Appendix A. The Temkin isotherm from a uniform spread of Langmuir sites

A.1 Model and statement

A wall at temperature T is in contact with an ideal gas at the same temperature. The adsorbing species has partial pressure p and molecular mass m. The wall stands for the inner surface of a silica tube and the species for ammonia. Four premises define the model.

(P1) The wall carries a fixed number N₀ of sites. Each is empty or holds one molecule, which adsorbs and leaves without dissociating. No other species competes for the sites.

(P2) The sites are independent: the occupation of one has no effect on the energy or the rates of another.

(P3) The binding energy E is the energy needed to take a molecule from its lowest state on a site to its lowest state, at rest, in the gas. It is positive, and a larger E means stronger binding. The energies are spread uniformly from E₁ to E₂ > E₁, so that a fraction dE/Δ of the sites lies in an interval dE, with Δ = E₂ − E₁.

(P4) The sites are alike in every property other than E.

The coverage θ is the mean fraction of sites that are occupied. Boltzmann's constant is k and Planck's constant is h; in a quotient such as E/kT the whole product kT is the denominator. The result to be derived is

θ = (kT/Δ) ln[(1 + b₂p)/(1 + b₁p)],   (1)

where b₁ = b(E₁) and b₂ = b(E₂) are the limiting values of the Langmuir constant

b(E) = b₀ exp(E/kT).   (2)

The prefactor b₀ is an inverse pressure that may depend on T but is independent of E and p. It follows that b₂/b₁ = exp(Δ/kT), so b₂ is the larger constant and belongs to the strongest sites.

A.2 First derivation: rate balance and integration over energy

This route finds the stationary occupation of a single site from its rates of filling and emptying, and then averages over the sites.

The gas has number density p/kT. By the Maxwell distribution, the velocity component v toward the wall has the probability density √(m/(2πkT)) exp(−mv²/(2kT)). The number of molecules that strike unit area in unit time is therefore

J = (p/kT) ∫₀^∞ v √(m/(2πkT)) exp(−mv²/(2kT)) dv = p/√(2πmkT).   (3)

An empty site presents a capture area σ, and a molecule that strikes this area sticks with probability s. A molecule that strikes an occupied site returns to the gas. An occupied site empties by a first-order process with an Arrhenius rate, whose activation energy is taken to be E and whose prefactor is ν. The filling rate A of an empty site and the emptying rate D of an occupied one are then

A = sσJ,   D(E) = ν exp(−E/kT).   (4)

By (P4), s, σ and ν are common to all sites.

Let f(E, t) be the probability that a site of energy E is occupied at time t. By (P1) the site is empty with probability 1 − f, and by (P2) its rates do not involve any other site. Hence

df/dt = A(1 − f) − Df.   (5)

At constant p and T this equation is linear with constant coefficients, and its solution is

f(E, t) = F(E) + [f(E, 0) − F(E)] exp[−(A + D)t],   (6)

with F = A/(A + D). Every initial state thus relaxes to F. Dividing the numerator and the denominator of F by D gives the Langmuir isotherm of the site,

F(E) = b(E)p/[1 + b(E)p],   (7)

where b(E)p = A/D. By Eqs. (3) and (4), b(E) has the form (2), with

b₀ = sσ/[ν √(2πmkT)].   (8)

The stationary coverage is the average of F over the distribution (P3), namely θ = (1/Δ) ∫ F(E) dE taken from E₁ to E₂. Substitute u = 1 + b(E)p. Since b₀ is independent of E, du = b(E)p dE/kT, and therefore F dE = kT du/u. The limits become u₁ = 1 + b₁p and u₂ = 1 + b₂p, so that

θ = (kT/Δ) ∫ du/u = (kT/Δ) ln(u₂/u₁).   (9)

This is Eq. (1).

A.3 Second derivation: shifting a ladder of levels in the grand partition function

This route treats the whole wall as one system in equilibrium with a reservoir of molecules. It uses no rates and no integral over site energies. The coverage follows from the way the grand partition function changes when the chemical potential is shifted.

The zero of energy is the lowest state of a free molecule at rest. Let z be the internal partition function of a free molecule and Λ = h/√(2πmkT) its thermal wavelength. A classical ideal gas of N′ molecules in a volume V has the partition function (Vz/Λ³)^N′/N′!. Differentiating the free energy with respect to N′, with Stirling's formula for large N′, gives the chemical potential μ = kT ln[N′Λ³/(Vz)]. With N′/V = p/kT this becomes

exp(μ/kT) = pΛ³/(zkT).   (10)

Represent the uniform spread by a ladder of M equally spaced levels,

εⱼ = E₁ + jδ,   δ = Δ/M,   j = 0, 1, …, M − 1,

with g sites on each level, so that N₀ = gM. The same formula with j = M defines ε_M = E₂, one step beyond the last level. As M grows at fixed Δ, the ladder tends to the distribution (P3).

An empty site has statistical weight 1. An occupied site on level j has lowest energy −εⱼ and weight

xⱼ = q exp[(μ + εⱼ)/kT],

where q is the partition function of the bound molecule, with energies counted from its lowest state. By (P4), q is common to all sites. By (P1) and (P2), the sum over all patterns of occupation factorizes into one two-term sum for each site:

Ξ(μ) = [(1 + x₀)(1 + x₁) ⋯ (1 + x_(M−1))]^g.   (11)

A pattern with N adsorbed molecules contains μ through the factor exp(Nμ/kT). Differentiating once and twice at constant T therefore gives

⟨N⟩ = kT ∂ln Ξ/∂μ,   kT ∂⟨N⟩/∂μ = ⟨N²⟩ − ⟨N⟩² ≥ 0.   (12)

The coverage of the ladder, φ(μ) = ⟨N⟩/N₀, is thus a nondecreasing function of μ.

Now raise μ by one step δ. Because xⱼ depends on μ and εⱼ through their sum, each xⱼ turns into the weight of the next level. The product (11) loses its first factor, gains the factor 1 + x_M at the other end, and keeps all the factors between. In the ratio these cancel:

Ξ(μ + δ)/Ξ(μ) = [(1 + x_M)/(1 + x₀)]^g,   (13)

with x₀ and x_M evaluated at μ.

By the first of Eqs. (12), kT times the logarithm of the left side is the integral of ⟨N⟩ over the chemical potential from μ to μ + δ. Take kT times the logarithm of both sides and divide by N₀δ = gΔ. The result is

mean of φ over [μ, μ + δ] = (kT/Δ) ln[(1 + x_M)/(1 + x₀)] ≡ Θ(μ).   (14)

This holds for every M. The function Θ does not depend on M, because x₀ and x_M contain the fixed energies E₁ and E₂.

Since φ is nondecreasing, its value at μ is no greater than its mean over the step above μ and no smaller than its mean over the step below:

Θ(μ − δ) ≤ φ(μ) ≤ Θ(μ).   (15)

The derivative of Θ is [x_M/(1 + x_M) − x₀/(1 + x₀)]/Δ, which lies between 0 and 1/Δ. The two bounds in Eq. (15) therefore differ by at most δ/Δ = 1/M, and

0 ≤ Θ(μ) − φ(μ) ≤ 1/M.   (16)

As M → ∞, the coverage tends to Θ uniformly in μ. Finally, Eq. (10) turns the weights into xⱼ = b(εⱼ)p, where b(E) has the form (2) with

b₀ = qΛ³/(zkT).   (17)

Then x₀ = b₁p and x_M = b₂p, and Θ is the right side of Eq. (1).

A.4 The logarithmic range

Define the Temkin form

θ_log = (kT/Δ) ln(b₂p).   (18)

Writing 1 + b₂p as b₂p[1 + 1/(b₂p)] in Eq. (1) gives the remainder

θ − θ_log = (kT/Δ) [ln(1 + 1/(b₂p)) − ln(1 + b₁p)].   (19)

Both logarithms in the bracket tend to zero when b₁p ≪ 1 ≪ b₂p, which by Eq. (7) means that the weakest sites are nearly empty and the strongest nearly full. To make this quantitative, choose a margin r > 1 and require b₂p ≥ r and b₁p ≤ 1/r. Each logarithm then lies between 0 and ln(1 + 1/r), so

|θ − θ_log| ≤ (kT/Δ) ln(1 + 1/r)   for   r/b₂ ≤ p ≤ 1/(rb₁).   (20)

This window has a positive width if Δ/kT > 2 ln r, and it spans (Δ/kT − 2 ln r)/ln 10 decades of pressure.

The sites that are half filled at pressure p have the energy E* = −kT ln(b₀p). In terms of it, Eq. (18) reads θ_log = (E₂ − E*)/Δ. Within the window, θ_log is thus the fraction of sites that bind more strongly than E*. Each factor of ten in pressure moves E* by kT ln 10 and changes θ_log by (kT/Δ) ln 10.

The slope of the full isotherm is

dθ/d(ln p) = (kT/Δ) (b₂ − b₁)p/[(1 + b₁p)(1 + b₂p)].   (21)

It is greatest at p* = 1/√(b₁b₂), where θ = 1/2 and the slope equals (kT/Δ) tanh(Δ/(4kT)). For p → 0, expansion of Eq. (1) gives the linear law θ = (kT/Δ)(b₂ − b₁)p to first order. For p → ∞, θ tends to (kT/Δ) ln(b₂/b₁) = 1. For Δ → 0 at fixed E₁, Eq. (1) reduces to the single Langmuir isotherm b₁p/(1 + b₁p).

A.5 A model tube

Take T = 300 K, the mass m = 17 amu for ammonia, and a tube of inner diameter d = 4 mm and length L = 1 m. The surface parameters are assumed: E₁ = 0.5 eV, E₂ = 0.9 eV, s = 0.5, σ = 0.2 nm², ν = 10¹⁴ s⁻¹ and a site density n = 10¹⁸ m⁻². The numbers that follow belong to this model and are not measured properties of ammonia on silica.

Here Δ/kT = 15.5, and Eq. (8) gives b₀ = 3.69 × 10⁻¹¹ Pa⁻¹. The limiting constants are b₁ = 0.00926 Pa⁻¹ and b₂ = 4.86 × 10⁴ Pa⁻¹, and half coverage is reached at p* = 0.0472 Pa. With r = 10, the window (20) runs from 2.06 × 10⁻⁴ Pa to 10.8 Pa, or 4.72 decades. Within it the Temkin form departs from Eq. (1) by no more than 0.0062 in coverage.

The table compares Eq. (1), Eq. (18) and a ladder of M = 50 levels with the same b₀. The ladder coverage is found by differentiating Eq. (11) directly, which gives φ = (1/M) Σ xⱼ/(1 + xⱼ), summed from j = 0 to M − 1.

p (Pa) | θ | θ_log | φ
10⁻⁶ | 0.0031 | -0.1955 | 0.0026
0.001 | 0.2523 | 0.2509 | 0.2425
0.01 | 0.3999 | 0.3998 | 0.3899
0.1 | 0.5485 | 0.5486 | 0.5385
1 | 0.6968 | 0.6974 | 0.6869
1000 | 0.9934 | 1.1438 | 0.9924

In every row φ lies below θ by less than 1/M, in agreement with Eq. (16). The four middle rows are inside the window and obey Eq. (20). The first and last rows are outside it, and there θ_log falls below 0 and rises above 1, respectively.

The plot below shows Eq. (1) and the Temkin form (18) against pressure for the model tube, with T = 300 K and Δ/kT = 15.5; the vertical lines bound the window (20) for r = 10. The two curves nearly coincide inside the window, while outside it the full isotherm levels off toward 0 and 1 and the Temkin form continues as a straight line. The Langmuir isotherm (7) for the single energy (E₁ + E₂)/2 reaches half coverage at the same pressure p*, but rises over a much narrower range.

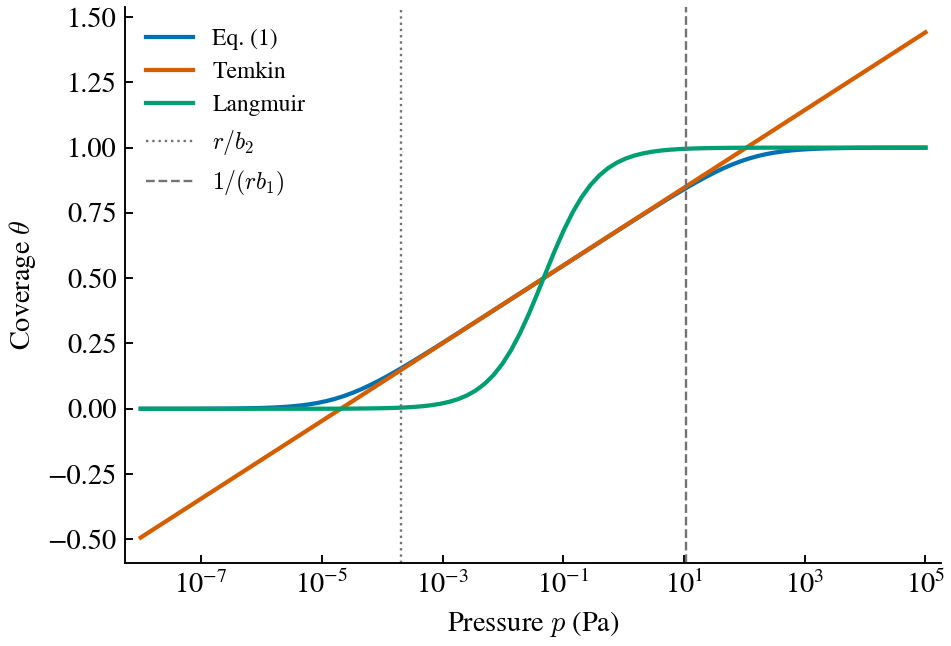

The wall holds πdLnθ molecules and the gas in the tube holds (πd²L/4)(p/kT). Their ratio is 4nθkT/(pd), which equals 166 at 0.01 Pa. According to Eq. (18), each tenfold reduction of the equilibrium pressure within the window lowers the coverage by 0.149, which requires the removal of 1.87 × 10¹⁵ molecules from the wall.

A.6 What each route assumes

Both routes rest on the ideal gas and on (P1) to (P4), and neither uses a result of the other. Single occupancy supplies the factor 1 − f in Eq. (5) and the two terms of each factor in Eq. (11). Independence closes the rate equation for one site in the first route and factorizes Ξ in the second. The uniform spread lets the constant weight 1/Δ stand outside the integral (9); in the second route it supplies the equal steps and equal populations that produce the cancellation (13).

The first route adds a mechanism: Maxwellian arrival, direct capture on empty sites, first-order desorption with activation energy E, and no transfer between sites. It reads (P4) as a statement about s, σ and ν, and it takes the distribution of energies as continuous from the start. It also requires the pressure at the wall to be held constant while Eq. (6) relaxes. The slowest relaxation is that of the strongest sites, and |f(E, 0) − F(E)| ≤ 1. Averaging Eq. (6) over E therefore bounds the distance of the instantaneous coverage θ(t) from Eq. (1):

|θ(t) − θ| ≤ exp(−t/τ),   τ = 1/[A + D(E₂)].   (22)

In the model tube τ is 0.0270 s at a maintained pressure of 0.01 Pa, and it rises to 1/D(E₂) = 13.2 s as p → 0. A barrier W against adsorption, common to all sites and added also to the activation energy for desorption, multiplies both A and D by exp(−W/kT). It leaves Eq. (1) unchanged and lengthens τ by the factor exp(W/kT).

The second route assumes instead that wall and gas have reached equilibrium, with one temperature and one chemical potential, and that the gas is a classical reservoir. It reads (P4) as a statement about q. Its result holds whatever the paths by which molecules reach the sites or move among them, since no path enters Eq. (11); for the same reason it yields no time scale. It does not need a continuous distribution at the outset, and Eq. (16) bounds the effect of a finite number of equally spaced levels.

The two routes describe the same equilibrium when the prefactors (8) and (17) are equal. With √(2πmkT) = h/Λ, this condition of detailed balance is

ν = s (kT/h) (σ/Λ²) (z/q).   (23)

The kinetic and statistical parameters therefore cannot all be chosen independently. The values assumed for the model tube imply q/z = 10.5.

Premise (P4) can be weakened in the same way in both routes. Let sσ/ν in the first, or q in the second, vary across the sites as exp(−γE/kT), with a constant γ < 1. Then b(E) is proportional to exp[(1 − γ)E/kT]. In the first route the substitution becomes du = (1 − γ)b(E)p dE/kT. In the second, the shift of μ that carries each level into the next becomes (1 − γ)δ. Both give

θ = ln[(1 + b₂p)/(1 + b₁p)]/ln(b₂/b₁),   (24)

with ln(b₂/b₁) = (1 − γ)Δ/kT. A uniform spread of ln b over independent Langmuir sites is thus sufficient for the form of the isotherm, and (P4), the case γ = 0, fixes its coefficient as kT/(E₂ − E₁).